# The orbiting periodic orbit at the centrifugal barrier

**The statement.** Two fragments of reduced mass $\mu$ attract each other with the potential $V=-C/r^n$, where $C>0$ and $n>2$. At an energy $E>0$ they have a circular orbit whose radius and angular momentum obey

$$r_0^{\,n}=\frac{(n-2)C}{2E},\qquad L_0^2=n\mu C\,r_0^{\,2-n}.\tag{1}$$

Its radial exponent $\lambda$ and angular velocity $\Omega$ stand in a fixed ratio, which sets the multiplier $\Lambda$ per turn:

$$\frac{\lambda}{\Omega}=\sqrt{n-2},\qquad \Lambda=\exp\!\left(2\pi\sqrt{n-2}\right).\tag{2}$$

The orbit carries a dividing surface of least flux, which departing fragments cross without return. This surface is the outer boundary of the roaming region.

### 1. Beside "attract each other": the premises

The motion is classical, and the fragments have no internal degrees of freedom. Their centre of mass is at rest, $\mu=m_1m_2/(m_1+m_2)$, and the zero of energy is that of separated fragments at rest. Through comment 10 the motion lies in a plane, with polar coordinates $r,\theta$ and conjugate momenta $p=\mu\dot r$ and $L=\mu r^2\dot\theta$. The momentum $L$ has a sign, and $L_0$ denotes the positive root in (1).

The power law is required for $r\ge R$. In the disc $r<R$, called the core, the potential is any smooth, time-independent function of $r$ and $\theta$ that joins the power law smoothly. The angle is measured in a fixed frame that takes up the torque. A passage through the core therefore conserves $E$ but may change $L$.

Outside the core the Hamiltonian is

$$H=\frac{p^2}{2\mu}+U_L(r),\qquad U_L(r)=\frac{L^2}{2\mu r^2}-\frac{C}{r^n},\tag{3}$$

and Hamilton's equations are

$$\dot r=\frac p\mu,\qquad \dot p=\frac{L^2}{\mu r^3}-\frac{nC}{r^{n+1}},\qquad \dot\theta=\frac{L}{\mu r^2},\qquad \dot L=0.\tag{4}$$

The last premise is that the orbit lies outside the core, $r_0>R$. By (1) this is the energy window

$$0<E<E_{\max}=\frac{(n-2)C}{2R^n}.\tag{5}$$

### 2. Beside "circular orbit": a barrier top that moves

A constant radius requires $p=0$ and $\dot p=0$. For a given $L\ne0$, equation (4) then fixes a single radius $r_L$, the stationary point of $U_L$. Inserting the condition $\dot p=0$ into (3) gives the energy there:

$$L^2=n\mu C\,r_L^{\,2-n},\qquad U_L(r_L)=\frac{nC}{2r_L^n}-\frac{C}{r_L^n}=\frac{(n-2)C}{2r_L^n}.\tag{6}$$

The radial motion is at rest at this point, but $\dot\theta\ne0$. The stationary point of $U_L$ is thus a periodic orbit of the full motion.

Equation (6) labels the orbits by $L$. To label them by energy, set $U_L(r_L)=E$ and call the solution $r_0$; this gives (1). The step needs $n>2$, since (6) gives a negative energy for $0<n<2$ and zero energy for $n=2$. For $n>2$ each $E>0$ has one radius and two orbits, $L=\pm L_0$, which are time reverses of each other.

Eliminating either $C$ or $r_0$ from (1) gives two further forms:

$$L_0^2=\frac{2n}{n-2}\,\mu E r_0^2=n\mu\,C^{2/n}\left(\frac{2E}{n-2}\right)^{(n-2)/n}.\tag{7}$$

As $E$ falls to zero, the radius grows without bound while $L_0$ tends to zero. The angular velocity and the period follow from (4) and (1):

$$\Omega=\frac{L_0}{\mu r_0^2},\qquad \Omega^2=\frac{nC}{\mu r_0^{\,n+2}},\qquad T=\frac{2\pi}{\Omega}.\tag{8}$$

### 3. Beside "radial exponent": why $L$ may be held fixed

Take the orbit with $L=+L_0$ and displace it by $\delta r,\delta p,\delta\theta,\delta L$. To first order, (4) becomes

$$\begin{aligned}
\delta\dot L&=0, &\qquad \delta\dot r&=\frac{\delta p}{\mu},\\
\delta\dot p&=-U_{L_0}''(r_0)\,\delta r+\frac{2}{r_0}\,\Omega\,\delta L, &\qquad \delta\dot\theta&=\frac{\delta L}{\mu r_0^2}-\frac{2}{r_0}\,\Omega\,\delta r.
\end{aligned}\tag{9}$$

The neighbours to be compared have the same energy. On the orbit $\partial H/\partial r$ and $\partial H/\partial p$ both vanish, so that $\delta H=\Omega\,\delta L$. Fixing the energy therefore sets $\delta L=0$ to first order, and the radial pair in (9) closes on itself.

The curvature follows from (3), with $L_0^2$ taken from (1):

$$U_{L_0}''(r_0)=\frac{3L_0^2}{\mu r_0^4}-\frac{n(n+1)C}{r_0^{\,n+2}}=\frac{[3n-n(n+1)]\,C}{r_0^{\,n+2}}=-\frac{n(n-2)C}{r_0^{\,n+2}}.$$

It is negative, so the stationary point is a barrier top. The displacement obeys $\delta\ddot r=\lambda^2\delta r$, with

$$\lambda^2=\frac{n(n-2)C}{\mu r_0^{\,n+2}}=(n-2)\,\Omega^2.\tag{10}$$

The positive root is the first part of (2).

### 4. Beside "multiplier": what is multiplied

The solutions of $\delta\ddot r=\lambda^2\delta r$ are combinations of $\cosh\lambda t$ and $\sinh\lambda t$. After one period the column $(\delta r,\delta p)$ has been multiplied by the matrix

$$M=\begin{pmatrix}\cosh\lambda T&\dfrac{\sinh\lambda T}{\mu\lambda}\\ \mu\lambda\sinh\lambda T&\cosh\lambda T\end{pmatrix}.\tag{11}$$

A neighbour completes its turn in a time that differs from $T$ at first order. Its $\dot r$ and $\dot p$ are themselves of first order, so the delay changes $\delta r$ and $\delta p$ at second order. Hence $M$ is also the linearised return map from one turn to the next.

The eigenvectors of $M$ lie along $\delta p=\pm\mu\lambda\,\delta r$, with eigenvalues $e^{\pm\lambda T}$. Since $\lambda T=2\pi\lambda/\Omega$, these are $\Lambda$ and $1/\Lambda$, which completes (2). A displacement along the first direction grows by $\Lambda$ per turn, and one along the second shrinks by the same factor. A purely radial displacement contains both, and its $\delta r$ is multiplied by $(\Lambda+\Lambda^{-1})/2$ in the first turn.

In the order $(\delta L;\,\delta r,\delta p;\,\delta\theta)$ the system (9) is block triangular, with zeros as its first and last diagonal blocks. The other two multipliers of the four-dimensional flow are therefore both 1.

### 5. Beside "fixed ratio": why $C$, $\mu$ and $E$ drop out

For a trajectory with $L>0$ define $u=r_0/r$ and $\ell=L/L_0$, and let a prime now denote $d/d\theta$. Equation (4) gives $u'=-r_0p/L$, and $H=E$ gives $p^2=2\mu\,(E+C/r^n)-L^2/r^2$. By (7) and (1), $2\mu Er_0^2=(n-2)L_0^2/n$ and $\mu Cr_0^{2-n}=L_0^2/n$. Therefore

$$u'^2=\frac{n-2+2u^n}{n\ell^2}-u^2,\qquad u''=\frac{u^{n-1}}{\ell^2}-u,\tag{12}$$

where the second equation comes from $\dot p$ in (4). The constants $C$, $\mu$ and $E$ have gone into the scales $r_0$ and $L_0$. The circular orbit is $u=\ell=1$, and $y=u-1$ obeys $y''=(n-2)y$ to first order, in agreement with (10).

For $n=6$ and $\ell=1$, equation (12) can be solved without linearising. Put $s=r^2/r_0^2=u^{-2}$, so that $s'^2=4s^3u'^2$. Then

$$s'^2=\frac{8}{3}\left(s^3-\frac{3}{2}\,s^2+\frac{1}{2}\right)=\frac{8}{3}\,(s-1)^2\left(s+\frac{1}{2}\right).$$

With $\varphi=\theta-\theta_0$ and any constant $\theta_0$, the solutions outside and inside the orbit are

$$s=1+\frac{3}{2\sinh^2\varphi},\qquad s=1-\frac{3}{2\cosh^2\varphi}.\tag{13}$$

For the first, $s'=-2(s-1)\coth\varphi$ and $\frac{2}{3}\left(s+\frac{1}{2}\right)=\coth^2\varphi$, which verifies the equation. For the second, which applies while $r\ge R$, replace $\coth$ by $\tanh$.

As $\varphi\to+\infty$ both curves wind onto the orbit and form its stable manifold. Their parts that come from $\varphi\to-\infty$ form its unstable manifold. In both limits $|s-1|\simeq6e^{-2|\varphi|}$, which changes by $e^{4\pi}=\Lambda$ per turn.

### 6. Beside "carries a dividing surface": a circle in the plane, a torus in phase space

The energy shell $H=E$ has three dimensions, so a one-dimensional orbit cannot divide it. The two-dimensional set $\Sigma$ defined by $r=r_0$ and $H=E$ does divide it, into the parts $r<r_0$ and $r>r_0$.

On $\Sigma$, subtracting $E=U_{L_0}(r_0)$ from (3) gives $r_0^2p^2+L^2=L_0^2$. This is an ellipse in the momenta, which an angle $\chi$ describes by

$$L=L_0\cos\chi,\qquad p=\frac{L_0}{r_0}\sin\chi.\tag{14}$$

The two angles $\theta$ and $\chi$ make $\Sigma$ a torus. The circles $\chi=0$ and $\chi=\pi$ are the two periodic orbits, and they cut the torus into two bands. On the band $0<\chi<\pi$ the flow points outward, $\dot r>0$. On the band $\pi<\chi<2\pi$ it points inward.

The orbits carry the surface in this sense: they are the common edges of the two bands. Every point of $\Sigma$ with $\dot r=0$ lies on one of them, so no trajectory touches $\Sigma$ tangentially and then leaves it.

### 7. Beside "without return": one radius serves all angular momenta

By (6), a trajectory with $0<|L|<L_0$ has its own barrier at $r_L=r_0(L_0/|L|)^{2/(n-2)}$, which lies beyond $r_0$. It has therefore not yet passed that barrier when it crosses $\Sigma$ outward. The barrier height, however, is $E\,(|L|/L_0)^{2n/(n-2)}$, which is less than $E$.

To treat all $L$ together, write energy conservation as

$$r^2p^2=G(r)-L^2,\qquad G(r)=2\mu r^2\left(E+\frac{C}{r^n}\right).\tag{15}$$

Thus $G(r)$ is the largest $L^2$ allowed at the radius $r$. Differentiating and using (1) and (7) gives

$$\frac{dG}{dr}=4\mu Er\left[1-\left(\frac{r_0}{r}\right)^n\right],\qquad G(r_0)=L_0^2.\tag{16}$$

So $G$ falls between $R$ and $r_0$, rises beyond $r_0$, and has the minimum $L_0^2$.

A trajectory that crosses $\Sigma$ has $|L|<L_0$ by (14). As long as it stays outside the core, $r^2p^2\ge L_0^2-L^2>0$, and $p$ cannot change sign. After an outward crossing,

$$\frac{d(r^2)}{dt}=\frac{2rp}{\mu}\ge\frac{2}{\mu}\sqrt{L_0^2-L^2},$$

so the fragments separate to infinity and never meet $\Sigma$ again. After an inward crossing the same bound on $|rp|$ brings them to the core in a finite time. They cannot cross $\Sigma$ again before they have visited the core.

### 8. Beside "least flux": the variational property

Define the outward microcanonical flux through a circle of radius $\rho\ge R$ by

$$\Phi(\rho)=\int_{p>0}\delta_{\rm D}(H-E)\,\delta_{\rm D}(r-\rho)\,\frac p\mu\;dr\,dp\,d\theta\,dL,$$

where $\delta_{\rm D}$ is the Dirac function. The integral over $r$ sets $r=\rho$. At fixed $r$ and $L$ one has $(p/\mu)\,dp=dH$, so the integral over $p$ gives 1 where $L^2<G(\rho)$ and 0 elsewhere. The flux is therefore distributed uniformly in $\theta$ and $L$, and

$$\Phi(\rho)=4\pi\sqrt{G(\rho)},\qquad \Phi(r_0)=4\pi L_0.\tag{17}$$

By (16), $\Sigma$ has the least flux of all these circles. Each of the two orbits has the action $\oint(p\,dr+L\,d\theta)=2\pi L_0$, because $L$ and $d\theta$ change sign together. The least flux equals the sum of the actions of the two edges.

### 9. Beside "roaming region": which trajectories fall back

Suppose that an inner dividing surface, lying within the core, encloses the bound molecule. Define the roaming region as the part of the energy shell between that surface and $\Sigma$. A roaming excursion here means a passage that leaves the core and falls back into it.

A trajectory that leaves the core has $|L|<L_R$, where $L_R^2=G(R)>L_0^2$. Equations (15) and (16) give three cases.

- If $|L|<L_0$, the trajectory crosses $\Sigma$ and dissociates.
- If $|L|=L_0$, the function $G-L^2$ has a double zero at $r_0$. The travel time $\int\mu r\,dr/\sqrt{G-L^2}$ diverges there, and the trajectory winds onto one of the orbits.
- If $L_0<|L|<L_R$, the function $G-L^2$ has a simple zero at a radius $r_t$ between $R$ and $r_0$. The trajectory reaches it in a finite time, turns, and falls back.

The stable manifolds of the two orbits thus separate dissociation from roaming excursions. As $|L|$ decreases to $L_0$, the turning radius $r_t$ rises to $r_0$, so $r_0$ is the least upper bound of the distances reached in such excursions.

This singles out $\Sigma$ as the outer boundary. A circle with $R<\rho<r_0$ cuts through some of the excursions. A circle with $\rho>r_0$ admits trajectories from infinity with $L_0^2<L^2<G(\rho)$, which turn around before they reach $r_0$.

The microcanonical flux out of the core is uniform in $L$, so the fraction that falls back is

$$P_{\rm plane}=1-\frac{L_0}{L_R},\qquad \frac{L_R^2}{L_0^2}=\frac{n-2+2u_R^{\,n}}{n\,u_R^2},\qquad u_R=\frac{r_0}{R}.\tag{18}$$

The middle relation is (12) with $u'=0$ at $u=u_R$. The fraction vanishes as $E\to E_{\max}$, where $u_R\to1$.

### 10. Beside "per turn": the multiplier counts the turns of an excursion

Take a returning trajectory with $\ell=1+\varepsilon$, and let $\varepsilon\to0$ from above. Expanding (12) in $y=u-1$ and $\varepsilon$ gives

$$y'^2=(n-2)\,y^2-2\varepsilon+O(y^3,\varepsilon y,\varepsilon^2).$$

To leading order the solution near the turning angle $\theta_t$ is

$$y=y_t\cosh\!\left[\sqrt{n-2}\,(\theta-\theta_t)\right],\qquad y_t=\sqrt{\frac{2\varepsilon}{n-2}}.$$

Where $y\gg y_t$, the term in $\varepsilon$ drops out in the limit, and the outgoing trajectory follows the stable manifold. For small $y$ that manifold has the form $y\simeq A\exp[-\sqrt{n-2}\,(\theta-\theta_R)]$. Here $\theta_R$ is the angle at which it leaves the core, and the amplitude $A$ is fixed by $n$ and $u_R$.

Both forms hold in the range $y_t\ll y\ll1$, where the first becomes $(y_t/2)\exp[-\sqrt{n-2}\,(\theta-\theta_t)]$. Equating them gives $\sqrt{n-2}\,(\theta_t-\theta_R)=\ln[A/(y_t/2)]$. Equation (12) is unchanged by reflection of $\theta$ about $\theta_t$, so the way back sweeps the same angle as the way out. The whole excursion sweeps

$$\Delta\theta\simeq\frac{1}{\sqrt{n-2}}\,\ln\frac{2(n-2)A^2}{\varepsilon}.\tag{19}$$

An excursion of $j$ full turns therefore needs $\varepsilon_j\simeq\frac{2(n-2)A^2}{\Lambda^j}$. Each further turn requires the excess of $L$ over $L_0$ to be smaller by the factor $\Lambda$.

For $n=6$ the inner curve in (13) gives $y=s^{-1/2}-1\simeq3e^{-2\varphi}$. It leaves the core at the positive value $\varphi_R$ for which $s=R^2/r_0^2$, so

$$A=3e^{-2\varphi_R},\qquad \cosh^2\varphi_R=\frac{3}{2\,(1-R^2/r_0^2)}.\tag{20}$$

### 11. Beside "two fragments": from the plane to space

In space the angular momentum vector is conserved outside the core. Each passage there lies in a plane and obeys (4), with $L$ the magnitude of the vector. Equations (1) and (2), the absence of return and the three cases of comment 9 therefore carry over.

The counting changes, because the orbit now occurs in every orientation. Two angles fix the position on the sphere $r=r_0$, and a third fixes the direction of the tangential momentum. The orbits thus fill a three-dimensional set, which is the common edge of the two halves of a four-dimensional dividing surface.

With polar angle $\vartheta$ and azimuth $\psi$, one has $L^2=p_\vartheta^2+p_\psi^2/\sin^2\vartheta$. The condition $L^2<G(\rho)$ describes an ellipse of area $\pi G\sin\vartheta$ in these momenta. Integration over both angles gives the flux $4\pi^2G(\rho)$, which is again least at $r_0$. Define the classical number of outward channels $N$ as the least flux divided by $(2\pi\hbar)^2$. Then

$$N=\frac{L_0^2}{\hbar^2},\qquad P_{\rm space}=1-\frac{L_0^2}{L_R^2}.\tag{21}$$

Fragments that approach with impact parameter $b$ have $L=b\sqrt{2\mu E}$, and they reach the core when $L<L_0$. By (7), the critical impact parameter and the capture cross section are

$$b_0=r_0\sqrt{\frac{n}{n-2}},\qquad \sigma=\pi b_0^2=\frac{n}{n-2}\,\pi r_0^2.\tag{22}$$

### 12. A numerical illustration: the CH₃ + HCO channel of acetaldehyde

Represent CH₃ and HCO by structureless fragments of masses 15 amu and 29 amu, so that $\mu$ = 9.89 amu. Assume an isotropic attraction with $n$ = 6 and $C$ = 50 eV Å⁶, outside an assumed core radius $R$ = 4 Å. The results below rest on these assumed parameters and belong to the model, not to acetaldehyde itself.

The window (5) ends at $E_{\max}$ = 24.4 meV. Take $E$ = 2 meV above the CH₃ + HCO threshold, which lies inside it.

| Quantity | Equation | Value |
|---|---|---|
| Orbit radius $r_0$ | (1) | 6.07 Å |
| Angular momentum $L_0/\hbar$ | (1) | 22.9 |
| Angular velocity $\Omega$ | (8) | 0.399 rad/ps |
| Period $T$ | (8) | 15.8 ps |
| Radial exponent $\lambda$ | (10) | 0.797 ps⁻¹ |
| Multiplier $\Lambda=e^{4\pi}$ | (2) | 2.87 × 10⁵ |
| Limit at the core, $L_R/\hbar$ | (18) | 32.8 |
| Outward channels $N$ | (21) | 523 |
| Critical impact parameter $b_0$ | (22) | 7.43 Å |
| Capture cross section $\sigma$ | (22) | 174 Å² |

Of the microcanonical flux that leaves the core, the fraction 0.303 falls back in the planar model and the fraction 0.514 in the spatial one. All these excursions turn at separations between 4 Å and 6.07 Å.

The plot below shows $\sqrt{G(r)}/\hbar$ from (15), the largest $|L|/\hbar$ allowed at each separation, for this model at $E$ = 2 meV. By (17) the curve is proportional to the planar flux, and its minimum, $L_0/\hbar$ = 22.9, marks the dividing surface at $r_0$. A pair that leaves the core moves to the right at constant $|L|$: with $|L|<L_0$ it passes under the minimum and dissociates, while with $L_0<|L|<L_R$ it meets the falling branch at $r_t$ and turns back.

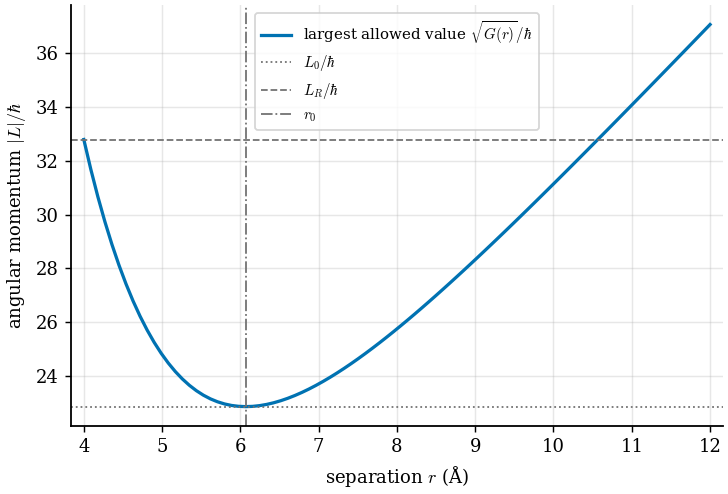

Equation (20) gives $A$ = 0.353. By (19), one full turn of CH₃ about HCO outside the core needs $\varepsilon_1$ = 3.48 × 10⁻⁶, and two turns need $\varepsilon_2$ = 1.22 × 10⁻¹¹. Numerical integration of the first equation in (12) at these two values gives 1.000 and 2.000 turns. In this model, a pair that leaves the core with $L$ above $L_0$ by the fraction $\varepsilon_1$ circles once and falls back, while a pair with $L$ below $L_0$ by the same fraction crosses the surface at 6.07 Å and separates into CH₃ + HCO.